# Decimation of a tight-binding chain and the Shockley end state

## 1. Premises

I consider a semi-infinite chain of layers $j=0,1,2,\dots$ with one orbital $|j\rangle$ per layer. The orbitals are orthonormal, the electrons are independent, and hopping connects nearest neighbours. Densities of states are counted per spin. The Hamiltonian is

$$H=e_s|0\rangle\langle0|+e\sum_{j\ge1}|j\rangle\langle j|+t\sum_{j\ge0}\big(|j\rangle\langle j+1|+|j+1\rangle\langle j|\big), \tag{1}$$

with real $e_s$, $e$ and $t$. I take $t>0$, since the change of phase $|j\rangle\to(-1)^j|j\rangle$ reverses its sign. Bloch waves of the infinite chain have energies $e+2t\cos k$, so the band is $|E-e|\le2t$ and its width is $W=4t$.

I work at the complex energy $z=E+i\eta$ with $\eta>0$ and define

$$G_j=\langle j|(z-H)^{-1}|0\rangle,\qquad g=G_0 .$$

The quantity I want is the end-layer Green function $g$. Because $H$ is bounded and Hermitian, the spectral theorem gives three facts:

- Every element obeys $|G_j|\le1/\eta$.
- The density of states on the end layer, broadened by a Lorentzian of half-width $\eta$, is $D(E)=-\operatorname{Im}g/\pi$.
- A normalised bound state $\psi$ of energy $E_b$ contributes the pole $|\psi_0|^2/(z-E_b)$ to $g$.

Writing out $(z-H)(z-H)^{-1}|0\rangle=|0\rangle$ row by row, I get

$$(z-e_s)G_0-tG_1=1, \tag{2a}$$

$$(z-e)G_j-t\,(G_{j-1}+G_{j+1})=0,\qquad j\ge1. \tag{2b}$$

The algebra of Sections 2 to 4 needs these equations, the bound on $G_j$, a nonzero $t$, and a ratio $(z-e)/t$ outside the real interval $[-2,2]$. It therefore also holds for complex, energy-dependent $e_s$, $e$ and $t$ that meet these conditions, which is the form I need for the dimerised chain.

## 2. Eliminating alternate layers

For an odd layer, Eq. (2b) gives the amplitude in terms of its two even neighbours:

$$G_{2m+1}=\frac{t}{z-e}\,(G_{2m}+G_{2m+2}).$$

I insert this expression, and the corresponding one for $G_{2m-1}$, into the row of an even layer $2m\ge2$:

$$\Big(z-e-\frac{2t^2}{z-e}\Big)G_{2m}-\frac{t^2}{z-e}\,(G_{2m-2}+G_{2m+2})=0 .$$

The end layer has one odd neighbour instead of two, so Eq. (2a) becomes

$$\Big(z-e_s-\frac{t^2}{z-e}\Big)G_0-\frac{t^2}{z-e}\,G_2=1 .$$

These are Eqs. (2) again, for the even layers, with the new parameters

$$t'=\frac{t^2}{z-e},\qquad e'=e+\frac{2t^2}{z-e},\qquad e_s'=e_s+\frac{t^2}{z-e}. \tag{3}$$

Nothing has been dropped, so $G_0$ is unchanged. Since the form of the equations is preserved, I can repeat the step. This iteration is the Lopez Sancho scheme for one orbital per layer.

I write $t_n$, $e_n$ and $e_{s,n}$ for the parameters after $n$ steps, with $n=0$ for the starting values, and I put $N=2^n$ throughout. The surviving layers are then $0,N,2N,\dots$, and the end row reads

$$(z-e_{s,n})\,G_0-t_nG_N=1. \tag{4}$$

### What the n-th approximant contains

Dropping the coupling term in Eq. (4) defines the approximant

$$g_n=\frac{1}{z-e_{s,n}} . \tag{5}$$

To identify it, I track which of the original rows have been used. I claim that after $n$ steps the end row is a linear combination of the original rows $0,\dots,N-1$, and that the row of a surviving layer $mN$ combines the original rows lying less than $N$ layers from it. This is true for $n=0$. The next step combines each surviving row with its neighbours at distance $N$, which extends the reach from $N-1$ to $2N-1$, and the claim follows by induction.

The original rows $0,\dots,N-1$ with $G_N$ set to zero are the equations of a chain that ends after layer $N-1$. The same linear combination of them gives Eq. (4) without its coupling term. Hence $g_n$ is the end-layer Green function of a finite chain of $2^n$ layers: each step doubles the number of layers included.

## 3. The one-variable map and its solution

I introduce the dimensionless ratio $x_n=(z-e_n)/t_n$, with $x=x_0$. Equation (3) gives

$$x'=\frac{z-e}{t^2}\Big(z-e-\frac{2t^2}{z-e}\Big)=\frac{(z-e)^2}{t^2}-2 .$$

The three recursions thus become

$$x_{n+1}=x_n^2-2,\qquad t_{n+1}=\frac{t_n}{x_n},\qquad e_{s,n+1}=e_{s,n}+t_{n+1}. \tag{6}$$

The first is closed in itself and drives the other two. To solve it I write

$$x=\lambda+\lambda^{-1},\qquad \lambda=\exp(-\kappa-ik),\qquad \kappa>0, \tag{7}$$

with real $k$. The two roots of this quadratic in $\lambda$ have product 1. If they lay on the unit circle, $x=2\cos k$ would be in $[-2,2]$, which I have excluded. One root therefore has modulus below 1, and that is the one I call $\lambda$. For the chain (1) the condition is met because $\operatorname{Im}x=\eta/t>0$.

Since $(\lambda+\lambda^{-1})^2-2=\lambda^2+\lambda^{-2}$, one decimation squares $\lambda$, and

$$x_n=\lambda^{N}+\lambda^{-N}. \tag{8}$$

A zero of $x_n$ would need $\lambda^{2N}=-1$, which is impossible for $|\lambda|<1$. No step of the iteration divides by zero.

**The hopping.** Equation (6) gives $t_n=t/(x_0x_1\cdots x_{n-1})$. With $M=2^m$, each factor satisfies

$$(\lambda^{-M}-\lambda^{M})\,x_m=\lambda^{-2M}-\lambda^{2M},$$

so the product telescopes to $(\lambda^{-N}-\lambda^N)/(\lambda^{-1}-\lambda)$. Abbreviating $q_n=\lambda^{2N}$, I find

$$t_n=t\,(\lambda^{-1}-\lambda)\,\frac{\lambda^N}{1-q_n}. \tag{9}$$

**The on-site energies.** From $z-e_n=x_nt_n$,

$$z-e_n=t\,(\lambda^{-1}-\lambda)\,\frac{1+q_n}{1-q_n}.$$

I subtract this from $z-e=t(\lambda^{-1}+\lambda)$ and use $(1+q_n)/(1-q_n)=1+2q_n/(1-q_n)$:

$$e_n-e=2t\lambda-2t\,(\lambda^{-1}-\lambda)\,\frac{q_n}{1-q_n}.$$

By Eq. (3), each step shifts the end layer by half as much as an inner layer. Therefore

$$e_{s,n}=e_s+t\lambda-t\,(\lambda^{-1}-\lambda)\,\frac{q_n}{1-q_n}. \tag{10}$$

## 4. The limit and the truncation error

Because $|\lambda^N|=\exp(-\kappa2^n)$, Eq. (9) shows that $t_n\to0$, and Eq. (10) shows that $e_{s,n}\to e_s+t\lambda$. The term $t_nG_N$ in Eq. (4) is bounded by $|t_n|/\eta$ and so vanishes in the limit. What remains is the Green function of the semi-infinite chain:

$$g=\frac{1}{z-e_s-t\lambda}. \tag{11}$$

Equations (5), (10) and (11) give $1/g_n-1/g=t(\lambda^{-1}-\lambda)\,q_n/(1-q_n)$. Multiplying by $g$, I obtain the relative error

$$\frac{g}{g_n}-1=A\,\frac{q_n}{1-q_n},\qquad A=g\,t\,(\lambda^{-1}-\lambda). \tag{12}$$

I ask that its modulus be at most a tolerance $\delta$. The triangle inequality gives

$$\frac{|q_n|}{1+|q_n|}\le\Big|\frac{q_n}{1-q_n}\Big|\le\frac{|q_n|}{1-|q_n|},\qquad |q_n|=\exp(-2\kappa N).$$

By the upper bound, the tolerance is met when $\exp(2\kappa N)\ge1+|A|/\delta$, that is, when

$$n\ge n_*=\log_2\frac{L}{2\kappa},\qquad L=\ln\Big(1+\frac{|A|}{\delta}\Big). \tag{13}$$

By the lower bound, for $|A|>\delta$ the tolerance cannot be met unless $2\kappa N\ge\ln(|A|/\delta-1)$. The sufficient and the necessary condition merge for $\delta\ll|A|$, so I take $n_*$, rounded up, as the number of steps.

## 5. Steps needed outside and inside the band

The count is set by $\kappa$. For the chain (1), the real and imaginary parts of $x=2\cosh(\kappa+ik)$ are

$$\frac{E-e}{2t}=\cosh\kappa\,\cos k,\qquad \frac{\eta}{2t}=\sinh\kappa\,\sin k, \tag{14}$$

and the second equation lets me choose $0<k<\pi$.

**Outside the band.** For $|E-e|>2t$ and $\eta\to0$, the first equation keeps $\kappa$ away from zero, so the second forces $\sin k\to0$. Then $\cosh\kappa=|E-e|/2t$, and for $\kappa2^n\gg1$ Eq. (9) becomes

$$|t_n|\simeq2t\,\sinh\kappa\;\exp(-\kappa\,2^n). \tag{15}$$

The hopping vanishes doubly exponentially in $n$. The count (13) stays finite as $\eta\to0$, except at a pole of $g$, where $A$ diverges.

**Inside the band without broadening.** For $|E-e|<2t$ and $\eta=0$ the root is $\lambda=\exp(-ik)$. The algebra leading to Eqs. (8) and (9) still holds as long as no $x_m$ vanishes, and it gives

$$x_n=2\cos(2^nk),\qquad t_n=t\,\frac{\sin k}{\sin(2^nk)}.$$

The map now doubles an angle, and $|t_n|\ge t\sin k$ at every step. The surviving layers do not decouple, so inside the band I need $\eta>0$.

**Inside the band with broadening.** At fixed $E$ inside the band and $\eta\to0$, $k$ tends to the Bloch wave number and the second of Eqs. (14) gives

$$\kappa\simeq\frac{\eta}{2t\sin k}=\frac{2\eta}{W\sin k}.$$

Substitution in Eq. (13) yields

$$n_*\simeq\log_2\frac{W}{\eta}+\log_2\frac{L\sin k}{4}. \tag{16}$$

In this limit $\operatorname{Im}(1/g)\to t\sin k$ by Eq. (11), and $|\lambda^{-1}-\lambda|\to2\sin k$. Thus $|A|$ tends to a nonzero value no larger than 2, and the second term of Eq. (16) becomes independent of $\eta$. About $\log_2(W/\eta)$ steps are needed inside the band, and halving $\eta$ costs one more step.

## 6. The dimerised chain

I now take a one-dimensional model of a covalent semiconductor. Atom $m=0,1,2,\dots$ carries two orthonormal hybrid orbitals, numbered $2m$ and $2m+1$, both with on-site energy zero. A hopping $v$ couples the two hybrids of one atom, and a hopping $w$ couples the hybrids $2m+1$ and $2m+2$ that face each other across a bond. I choose the orbital phases so that $v$ and $w$ are positive, and I define $r=v/w\ne1$. The chain is cut through a bond, which leaves hybrid 0 as a dangling bond.

The rows of the resolvent equation are

$$zG_0-vG_1=1,$$

$$zG_{2m+1}-vG_{2m}-wG_{2m+2}=0\quad(m\ge0),$$

$$zG_{2m}-wG_{2m-1}-vG_{2m+1}=0\quad(m\ge1).$$

The middle row gives $G_{2m+1}=(vG_{2m}+wG_{2m+2})/z$. Inserting this into the other two, I recover Eqs. (2) for the even hybrids, one per atom, with

$$t=\frac{vw}{z},\qquad e=\frac{v^2+w^2}{z},\qquad e_s=\frac{v^2}{z},\qquad x=\frac{z^2-v^2-w^2}{vw}. \tag{17}$$

I do not count this preliminary elimination in $n$. The new rows $0,\dots,N-1$ are built from the original rows $0,\dots,2N-1$, so $g_n$ now belongs to a chain of $N=2^n$ whole atoms.

The ratio $x$ lies in $[-2,2]$ when $z$ is real with $|w-v|\le|z|\le w+v$, and for no other $z$. These intervals are the two bands, separated by a gap $2|w-v|$. For $\eta>0$ the results of Sections 2 to 4 therefore apply.

### The end state

With Eq. (7), the last of Eqs. (17) factorises:

$$z^2=v^2+w^2+vw\,(\lambda+\lambda^{-1})=(v+w\lambda)(v+w\lambda^{-1}). \tag{18}$$

Equation (11) reads $g=z/(z^2-v^2-vw\lambda)$. By Eq. (18) its denominator is $w^2+vw/\lambda=(w/\lambda)(v+w\lambda)$, which equals $z^2/(1+r\lambda)$. Hence

$$g=\frac{1+r\lambda}{z}. \tag{19}$$

Away from the bands $\lambda$ is an analytic function of $z^2$, so the one place where $g$ can have a pole there is $z=0$. At that point Eq. (18) has the roots $-r$ and $-1/r$, and I must take the one with modulus below 1.

For $v>w$ this is $\lambda=-1/r$. The numerator of Eq. (19) then vanishes as $z^2$, and there is no pole. For $v<w$ it is $\lambda=-r$, and

$$g\simeq\frac{Z}{z},\qquad Z=1-r^2\qquad(z\to0). \tag{20}$$

This pole is the Shockley end state. It lies at mid-gap and appears when the cut goes through the stronger coupling, with no shift of the on-site energy at the end. From here on I take $v<w$, so each band has the width $W=2v$.

I can confirm the weight from the Schrödinger equation at zero energy. The even rows are satisfied by $\psi_{2m+1}=0$, and the odd rows require $v\psi_{2m}+w\psi_{2m+2}=0$. So $\psi_{2m}=(-r)^m\psi_0$, and normalisation by the geometric series gives $|\psi_0|^2=1-r^2=Z$.

### The bands

In the upper band, as $\eta\to0$, I have $\lambda=\exp(-ik)$ with $0<k<\pi$ and $E^2=v^2+w^2+2vw\cos k$. Equation (19) gives

$$D(E)=\frac{r\sin k}{\pi E}. \tag{21}$$

The lower band is its mirror image, because $g(-z)=-g(z)$ and $g(z^*)=g(z)^*$. Using $E\,dE=-vw\sin k\,dk$, I find the weight of the two bands together:

$$\frac{2r^2}{\pi}\int_0^\pi\frac{\sin^2k\;dk}{1+r^2+2r\cos k}=r^2 .$$

To evaluate the integral I expanded the reciprocal of the denominator as $[1+2\sum_{m\ge1}(-r)^m\cos mk]/(1-r^2)$. Against $\sin^2k=(1-\cos2k)/2$, the constant term and the term $m=2$ survive and sum to $\pi/2$. The bands and the end state thus carry the total weight $r^2+Z=1$ of the dangling hybrid.

The imaginary part of $x$ in Eq. (17) gives $\sinh\kappa\,\sin k=E\eta/(vw)$. At fixed $E$ in the upper band and $\eta\to0$, Eq. (13) becomes

$$n_*\simeq\log_2\frac{W}{\eta}+\log_2\frac{L\,w\sin k}{4E}, \tag{22}$$

which has the same leading term as Eq. (16).

### How the iteration builds the pole

Expanding Eq. (18) about $z=0$ gives $\lambda=-r\,[1+z^2/(Zw^2)+\dots]$. I may therefore replace $\lambda$ by $-r$ in $g$, $A$ and $q_n$ when $|z|^2\ll Z^2w^2$ and $N|z|^2\ll Zw^2$. Under these conditions

$$A\simeq\frac{Z}{z}\cdot\frac{vw}{z}\Big(r-\frac1r\Big)=-\frac{Z^2w^2}{z^2},$$

and Eq. (12), solved for $g_n$, gives

$$g_n\simeq\frac{Zz}{z^2-\Delta_N^2}=\frac Z2\Big(\frac1{z-\Delta_N}+\frac1{z+\Delta_N}\Big),\qquad \Delta_N=\frac{Zw\,r^N}{\sqrt{1-r^{2N}}}. \tag{23}$$

Once $\Delta_N$ itself meets the two conditions on $|z|$, the two poles are levels of the finite chain. That chain has a dangling bond at each end, and the two end states combine into a pair at $\pm\Delta_N$.

To read off the weight I evaluate the approximant at $z=i\eta$:

$$Z_n\equiv i\eta\,g_n(i\eta)\simeq\frac{Z}{1+\Delta_N^2/\eta^2}. \tag{24}$$

The weight emerges when the doubling has pushed $\Delta_N$ below $\eta$. With $\kappa\simeq\ln(1/r)$ and $|A|\simeq Z^2w^2/\eta^2$, the count (13) is

$$n_*\simeq\log_2\frac{\ln\big[1+Z^2w^2/(\eta^2\delta)\big]}{2\ln(1/r)}. \tag{25}$$

At the end state the number of steps grows as the logarithm of $\ln(1/\eta)$, whereas in the band it grows as the logarithm of $1/\eta$.

## 7. Numerical illustration

I assume the model parameters $v$ = 1.5 eV and $w$ = 2.0 eV, and all values below belong to this model. They give $r$ = 0.75, a gap of 1.0 eV, bands of width $W$ = 3.0 eV and an end-state weight $Z$ = 0.4375. I choose the broadening $\eta$ = 1 meV and the tolerance $\delta$ = 10⁻⁶.

Starting from Eq. (17) at $z=i\eta$, I iterate Eq. (3) and compare the resulting weight with Eq. (24).

| $n$ | atoms $N$ | $\lvert t_n\rvert$ (eV) | $Z_n$, iterated | $Z_n$, Eq. (24) |
|---|---|---|---|---|
| 0 | 1 | 3000 | 4.444 × 10⁻⁷ | 4.444 × 10⁻⁷ |
| 1 | 2 | 1440 | 1.235 × 10⁻⁶ | 1.235 × 10⁻⁶ |
| 2 | 4 | 615 | 5.136 × 10⁻⁶ | 5.136 × 10⁻⁶ |
| 3 | 8 | 177 | 5.644 × 10⁻⁵ | 5.644 × 10⁻⁵ |
| 4 | 16 | 17.5 | 0.005615 | 0.005615 |
| 5 | 32 | 0.176 | 0.4341 | 0.4341 |
| 6 | 64 | 1.77 × 10⁻⁵ | 0.4375 | 0.4375 |

The starting value of $|t_n|$ is $vw/\eta$, and its fall follows Eq. (9) with $\kappa$ = 0.288. For 16 atoms, Eq. (23) gives $\Delta_{16}$ = 8.77 meV, and direct diagonalisation of that chain puts its lowest positive level at 8.78 meV. This is above $\eta$, and most of the weight is still missing. One step later $\Delta_{32}$ = 0.0879 meV is below $\eta$, and most of the weight is present.

Equation (25) gives $n_*$ = 5.57, so 6 steps meet the tolerance. In agreement with this, the relative error (12) falls from 0.0077 at $n=5$ to 7.8 × 10⁻¹¹ at $n=6$.

For the same chain at $E$ = 2.0 eV, inside the upper band, the decay constant is $\kappa$ = 7.19 × 10⁻⁴ and $|A|$ = 1.39. The two terms of Eq. (22) are 11.55 and 1.71, so I need 14 steps, which include 16384 atoms. The relative error is 1.1 × 10⁻⁵ at $n=13$ and 8.1 × 10⁻¹¹ at $n=14$. The iteration then gives $D$ = 0.111 states per eV, and Eq. (21) gives 0.111 states per eV.

If I reduce the broadening to 0.001 meV at the same tolerance, Eq. (13) raises the count inside the band from 14 to 24 steps, and the count at the Shockley end state from 6 to 7.

The broadening $\eta$ runs along the logarithmic axis of the plot, which shows the count $n_*$ of Eq. (13), before rounding, in the upper band at $E$ = 2.0 eV and at the end state $E=0$, for fixed $v$ = 1.5 eV, $w$ = 2.0 eV and $\delta$ = 10⁻⁶. In the band the count rises by one step for each halving of $\eta$ and lies above the leading term $\log_2(W/\eta)$ by a nearly constant amount, the second term of Eq. (22). At the end state it grows only as the logarithm of $\ln(1/\eta)$ and changes by little more than one step over the whole range.

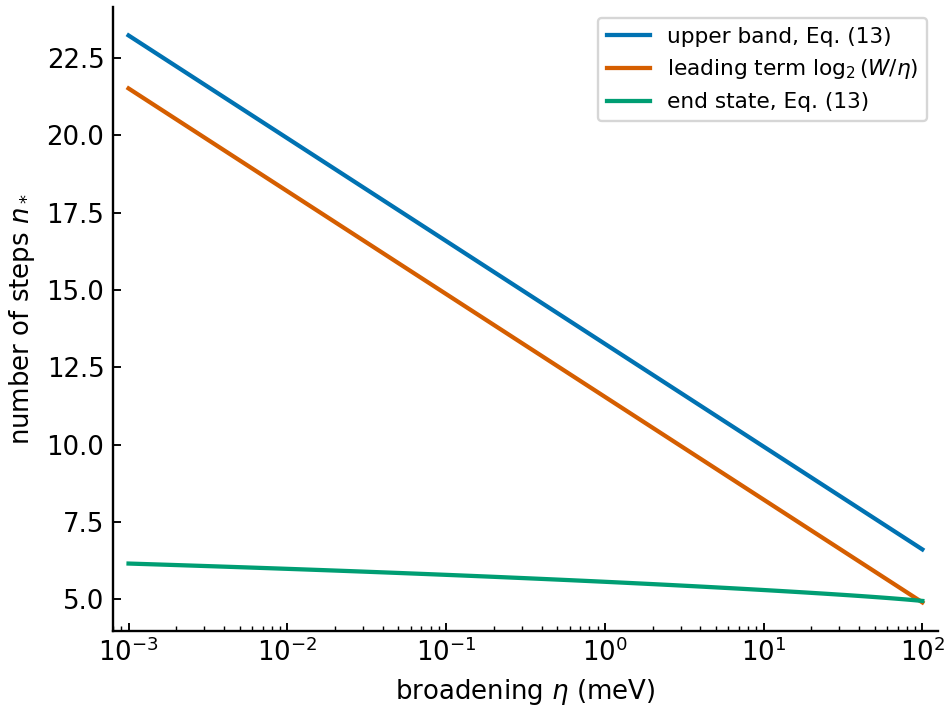

